\section*{Question}

\textbf{Why does twisting ethylene give a C--H stretch progression when no C--H bond changes length?}

I am modelling the ionisation of planar ethylene to a twisted cation with harmonic Franck--Condon factors. I gave the C--H bonds the same length and force constant in both states, yet with Cartesian normal modes the stretch acquires a Huang--Rhys factor that grows steeply with the twist. I then lengthened the cation's equilibrium bonds slightly and expanded its surface at the neutral geometry. Now the Cartesian Hessian disagrees with $B^{T}FB$ built from my internal force constants. Are the two problems related, and how do I correct them?

\section*{Answer}

Both come from describing motion on a circle with straight-line coordinates. Turning a rigid bond of length $r$ through an angle $\theta$ displaces the rectilinear stretch, of mass $\mu$ and angular frequency $\omega$, by $r(1-\cos\theta)$. The false Huang--Rhys factor is
\begin{equation}
S=\frac{\mu\omega r^{2}}{2\hbar}(1-\cos\theta)^{2}
=\frac{\mu\omega r^{2}\theta^{4}}{8\hbar}\left[1-\frac{\theta^{2}}{6}+O(\theta^{4})\right].
\label{eq:S}
\end{equation}
The same geometry makes a bond gradient $g_r$ add $g_r/r$ to the Cartesian curvature across the bond. This term, and the corresponding term of any angular gradient, must be subtracted before transforming to the internal-coordinate Hessian. The false factor and the Hessian correction are each derived twice below.

\subsection*{Model and conventions}

A hydrogen nucleus of mass $\mu$ moves about a fixed carbon. In the plane of the turn its position is $\mathbf x=(X,Y)=(R\cos\chi,R\sin\chi)$. Apart from a constant electronic energy, the initial and final surfaces are
\begin{equation}
V_i=\tfrac12\mu\omega^{2}(R-r)^{2}+\tfrac12\mu\omega_b^{2}r^{2}\chi^{2},
\qquad V_f(R,\chi)=V_i(R,\chi-\theta),
\label{eq:model}
\end{equation}
where $\omega_b$ is the transverse frequency. The transition starts from the vibrational ground state, and its electronic moment is constant (Condon approximation).

In the harmonic model built on $(R,\chi)$, the kinetic energy is frozen at its equilibrium form $\tfrac12\mu(\dot R^{2}+r^{2}\dot\chi^{2})$. The two motions separate, and the stretch eigenfunctions are the same in both states. Their orthogonality forbids any stretch excitation; ``false'' activity is measured against this result.

The Cartesian harmonic model truncates each surface at second order in $X$ and $Y$ about its own minimum. To first order $R-r=X-r$ and $r\chi=Y$, so the normal modes lie along and across the equilibrium bond, with frequencies $\omega$ and $\omega_b$. Write $\ell=\sqrt{\hbar/\mu\omega}$.

For the Hessian statements, $V$ is any twice differentiable surface, expanded at $(X,Y)=(r,0)$, which need not be a minimum. Its Cartesian Hessian is $H$, its internal-coordinate Hessian is $F$, and its gradients are $g_r=\partial V/\partial R$ and $g_\chi=\partial V/\partial\chi$.

\subsection*{Route 1: projection, overlap integral and chain rule}

\textbf{The false displacement.} The final bond points along $\mathbf e=(\cos\theta,\sin\theta)$, so the final normal coordinates are
\begin{equation}
q=X\cos\theta+Y\sin\theta-r,\qquad y=-X\sin\theta+Y\cos\theta .
\end{equation}
The initial minimum $(r,0)$ lies at
\begin{equation}
q=d=-r(1-\cos\theta),\qquad y=-r\sin\theta .
\label{eq:d}
\end{equation}
The rectilinear stretch thus registers a compression, although both minima have $R=r$.

\textbf{The progression.} Take the displaced-oscillator model, in which the initial wavefunction along $q$ is the final ground-state Gaussian shifted by $d$. Put $\xi=q/\ell$ and $\xi_0=d/\ell$. The final eigenfunctions are $(2^{v}v!\sqrt\pi)^{-1/2}H_v(\xi)e^{-\xi^{2}/2}$, and the Hermite polynomials obey $\sum_v H_v(\xi)t^{v}/v!=e^{2\xi t-t^{2}}$. Completing the square gives
\begin{equation}
\frac{1}{\sqrt\pi}\int_{-\infty}^{\infty}e^{2\xi t-t^{2}}\,e^{-\xi^{2}/2}\,e^{-(\xi-\xi_0)^{2}/2}\,d\xi=e^{\xi_0t-\xi_0^{2}/4}.
\end{equation}
Comparing powers of $t$, the overlap with level $v$ is $\xi_0^{v}e^{-\xi_0^{2}/4}/\sqrt{2^{v}v!}$. Its square is
\begin{equation}
P_v=e^{-S}\frac{S^{v}}{v!},\qquad S=\frac{\xi_0^{2}}{2}=\frac{\mu\omega d^{2}}{2\hbar}.
\label{eq:poisson}
\end{equation}
Inserting $d$ from \eqref{eq:d} yields \eqref{eq:S}.

\textbf{The curvilinear correction.} The change in bond length is
\begin{equation}
R-r=\sqrt{(r+q)^{2}+y^{2}}-r=q+\frac{y^{2}}{2r}+\dots
\label{eq:curv}
\end{equation}
through second order in the displacements. At the point \eqref{eq:d} the square root equals $r$, so this coordinate has no displacement. At order $\theta^{2}$, the term $y^{2}/2r=r\theta^{2}/2$ cancels $q=-r\theta^{2}/2$.

\textbf{The Hessian.} For internal coordinates $s$, define $B_{sa}=\partial s/\partial x_a$ and $g_s=\partial V/\partial s$. The chain rule gives $\partial V/\partial x_a=\sum_s g_sB_{sa}$. A second derivative acts on both factors:
\begin{equation}
H=B^{T}FB+\sum_s g_sK^{(s)},\qquad K^{(s)}_{ab}=\frac{\partial^{2}s}{\partial x_a\,\partial x_b}.
\label{eq:chain}
\end{equation}
For the bond length, $\nabla R=\mathbf n=\mathbf x/R$ and $K^{(R)}=(1-\mathbf n\mathbf n^{T})/R$, which is the transverse projector divided by $R$. At $(r,0)$ one has $B=\mathrm{diag}(1,1/r)$, while $\chi=\arctan(Y/X)$ gives a $K^{(\chi)}$ with zero diagonal and off-diagonal elements $-1/r^{2}$. Hence
\begin{equation}
H_{XX}=F_{RR},\qquad
H_{XY}=\frac{F_{R\chi}}{r}-\frac{g_\chi}{r^{2}},\qquad
H_{YY}=\frac{F_{\chi\chi}}{r^{2}}+\frac{g_r}{r}.
\label{eq:hess}
\end{equation}
The last term is the curvature of $g_r\,y^{2}/2r$, so the quadratic term of \eqref{eq:curv} underlies both of your problems. For any matrix $A$ with $BA=1$, the internal Hessian is recovered as
\begin{equation}
F=A^{T}\Big(H-\sum_s g_sK^{(s)}\Big)A .
\label{eq:fix}
\end{equation}

\subsection*{Route 2: the rotation generator and a sum rule}

\textbf{The rotated ladder operator.} Let $L=Xp_Y-Yp_X$ and $T=e^{-i\theta L/\hbar}$. By \eqref{eq:model}, $V_f=TV_iT^{\dagger}$. A rotation is linear in $X$ and $Y$ and leaves the kinetic energy unchanged, so the two Cartesian harmonic Hamiltonians are related in the same way. Define
\begin{equation}
b=\frac{1}{\sqrt2}\left(\frac{X-r}{\ell}+\frac{i\ell p_X}{\hbar}\right),\qquad
c=\frac{1}{\sqrt2}\left(\frac{Y}{\ell}+\frac{i\ell p_Y}{\hbar}\right).
\end{equation}
Here $b$ annihilates initial stretch quanta, and $b_\theta=TbT^{\dagger}$ annihilates final ones. The commutators $[L,X]=i\hbar Y$ and $[L,Y]=-i\hbar X$, with the same pair for the momenta, give
\begin{equation}
\frac{db_\theta}{d\theta}=TcT^{\dagger},\qquad
\frac{d^{2}b_\theta}{d\theta^{2}}=-b_\theta-\frac{r}{\sqrt2\,\ell}.
\end{equation}
The constant appears because $b$ is measured from the minimum, whereas $L$ rotates about the carbon. The solution with initial value $b$ and initial slope $c$ is
\begin{equation}
b_\theta=b\cos\theta+c\sin\theta-\frac{r}{\sqrt2\,\ell}(1-\cos\theta).
\label{eq:btheta}
\end{equation}

\textbf{The sum rule.} The Franck--Condon factors are the probabilities of the final eigenstates in the initial state $|0\rangle$. By completeness, the mean number of stretch quanta in the band is $\bar v=\langle0|b_\theta^{\dagger}b_\theta|0\rangle$. We have $b|0\rangle=0$ and $\langle c\rangle=0$. The moments $\langle Y^{2}\rangle=\hbar/2\mu\omega_b$ and $\langle p_Y^{2}\rangle=\mu\hbar\omega_b/2$ give
\begin{equation}
\langle c^{\dagger}c\rangle=\frac12\left(\frac{\omega}{2\omega_b}+\frac{\omega_b}{2\omega}-1\right)=\frac{(\omega-\omega_b)^{2}}{4\omega\omega_b}.
\end{equation}
Therefore
\begin{equation}
\bar v=\frac{\mu\omega r^{2}}{2\hbar}(1-\cos\theta)^{2}+M,\qquad
M=\frac{(\omega-\omega_b)^{2}}{4\omega\omega_b}\sin^{2}\theta .
\label{eq:mean}
\end{equation}
The first term is the displacement contribution $|\langle b_\theta\rangle|^{2}$ and reproduces \eqref{eq:S}. The second comes from the mixing of stretch and transverse modes (Duschinsky rotation), and is likewise absent from the curvilinear model. If $\omega_b=\omega$, then $c|0\rangle=0$, so $|0\rangle$ is a coherent state of $b_\theta$ and has the Poisson distribution \eqref{eq:poisson}.

\textbf{The Hessian.} Acting on a function, the generator $D=iL/\hbar=X\partial_Y-Y\partial_X$ gives its rate of change under rigid rotation. Thus $DV=g_\chi$ and $D^{2}V=F_{\chi\chi}$. Multiplying out the operators,
\begin{equation}
D^{2}=X^{2}\partial_Y^{2}+Y^{2}\partial_X^{2}-2XY\partial_X\partial_Y-X\partial_X-Y\partial_Y .
\end{equation}
At $(r,0)$ the $X$ direction is radial, so $\partial_XV=g_r$ and $H_{XX}=F_{RR}$. Evaluating $D^{2}V$ and $\partial_XDV$ there gives
\begin{equation}
F_{\chi\chi}=r^{2}H_{YY}-rg_r,\qquad F_{R\chi}=rH_{XY}+\frac{g_\chi}{r},
\end{equation}
which is \eqref{eq:hess} solved for $F$. For a potential that depends on $R$ alone, $DV=0$ everywhere and $H_{YY}=g_r/r$. The Cartesian Hessian then has a transverse curvature although turning the bond costs no energy.

\subsection*{What each route assumes}

\textbf{Both routes} use Born--Oppenheimer surfaces, the Condon approximation, a ground-state start, a fixed carbon and equal stretch frequencies in the two states. Neither expands in $\theta$ to reach the closed form of \eqref{eq:S}; the quartic form requires $\theta^{2}\ll1$.

\textbf{Route 1} drops mode mixing to obtain the individual intensities \eqref{eq:poisson}. Its projection does not require equal bond lengths: a final length $r+\delta$ gives
\begin{equation}
d=-\left[\delta+r(1-\cos\theta)\right],
\label{eq:both}
\end{equation}
so the true and false displacements add before being squared. Equations \eqref{eq:chain} and \eqref{eq:fix} hold for any number of atoms, provided that $V$ is a function of twice differentiable internal coordinates and $B$ has linearly independent rows.

\textbf{Route 2} keeps the mixing, but requires the final surface to be a rotated copy of the initial one. For $\omega_b\ne\omega$ its sum rule supplies the mean of the distribution. Its Hessian identity requires an angle generated by a rigid rotation, and holds for any twice differentiable $V$.

\subsection*{Twisted ethylene cation}

Treat the four C--H bonds as independent copies of the model, each with the same $\omega_b$ in both transverse directions. Let $\beta$ be the HCC angle and $\varphi$ the azimuth about the C--C axis, so that a bond points along $(\sin\beta\cos\varphi,\sin\beta\sin\varphi,\cos\beta)$. A twist $\tau$ turns the two CH$_2$ groups by $\pm\tau/2$. The scalar product of the old and new directions gives
\begin{equation}
1-\cos\theta=\sin^{2}\beta\,\left(1-\cos\frac{\tau}{2}\right).
\end{equation}
All four stretches have the same $d$. Their normalised symmetric combination is displaced by $2d$ and carries the factor $4S$. In the displaced-oscillator model, a fraction $1-e^{-4S}$ of the intensity then lies in lines with stretch quanta.

Take $\mu=1.008$ amu and the assumed model values $r=1.1$~\AA, $\beta=120^\circ$, and wavenumbers of 3000 cm$^{-1}$ for the stretch and 1000 cm$^{-1}$ for the transverse motion. Three assumed twists give:

\begin{center}
\begin{tabular}{cccccc}
$\tau$ (deg) & $\theta$ (deg) & $|d|$ (\AA) & $4S$ & $1-e^{-4S}$ & $4M$\\
\hline
15 & 6.49 & 0.00706 & 0.00894 & 0.00890 & 0.0171\\
30 & 13.0 & 0.0281 & 0.142 & 0.132 & 0.0673\\
60 & 25.9 & 0.111 & 2.19 & 0.888 & 0.254
\end{tabular}
\end{center}

Mixing, of order $\theta^{2}$, is the larger artefact at the smallest twist, and displacement is the larger at the other two.

The two artefacts cross at $\tau=20.7^\circ$, beyond which the displacement term, of order $\theta^{4}$, soon makes up most of the false activity. The figure shows $4S$, $4M$ and their sum, the mean number of stretch quanta from \eqref{eq:mean} for four bonds, on a logarithmic scale against the twist, with $r=1.1$~\AA, $\beta=120^\circ$ and the wavenumbers 3000 and 1000 cm$^{-1}$ held fixed. In the curvilinear model this mean is zero at every twist.

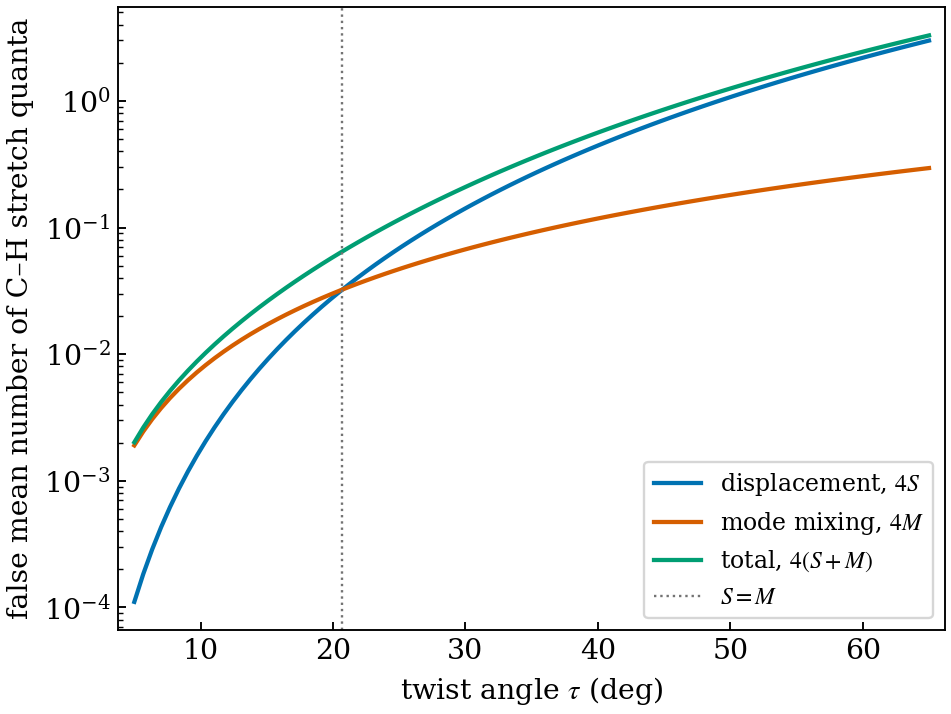

Now lengthen the cation's bonds by an assumed $\delta=0.01$~\AA. The curvilinear stretch has $4S=0.0179$, whereas \eqref{eq:both} gives $4S=0.261$ at $\tau=30^\circ$. At the neutral bond length the cation's gradient is $g_r=-\mu\omega^{2}\delta$, so $g_r/r=-4.86$ N/m. Left in the Hessian, this term assigns to a transverse motion with no angular restoring force an imaginary frequency of magnitude $\omega\sqrt{\delta/r}$, or 286 cm$^{-1}$.

For the twist coordinate, move one hydrogen a distance $u$ normal to the molecular plane. Through second order, $\Delta\varphi=u/(r\sin\beta)$, $\Delta R=u^{2}/2r$ and $\Delta\beta=u^{2}\cot\beta/2r^{2}$, the last because $R\cos\beta$ stays fixed. Equation \eqref{eq:chain} then gives that bond's torsional force constant, with $g_\beta=\partial V/\partial\beta$:
\begin{equation}
F_{\varphi\varphi}=r^{2}\sin^{2}\beta\left(H_{uu}-\frac{g_r}{r}-\frac{g_\beta\cot\beta}{r^{2}}\right).
\end{equation}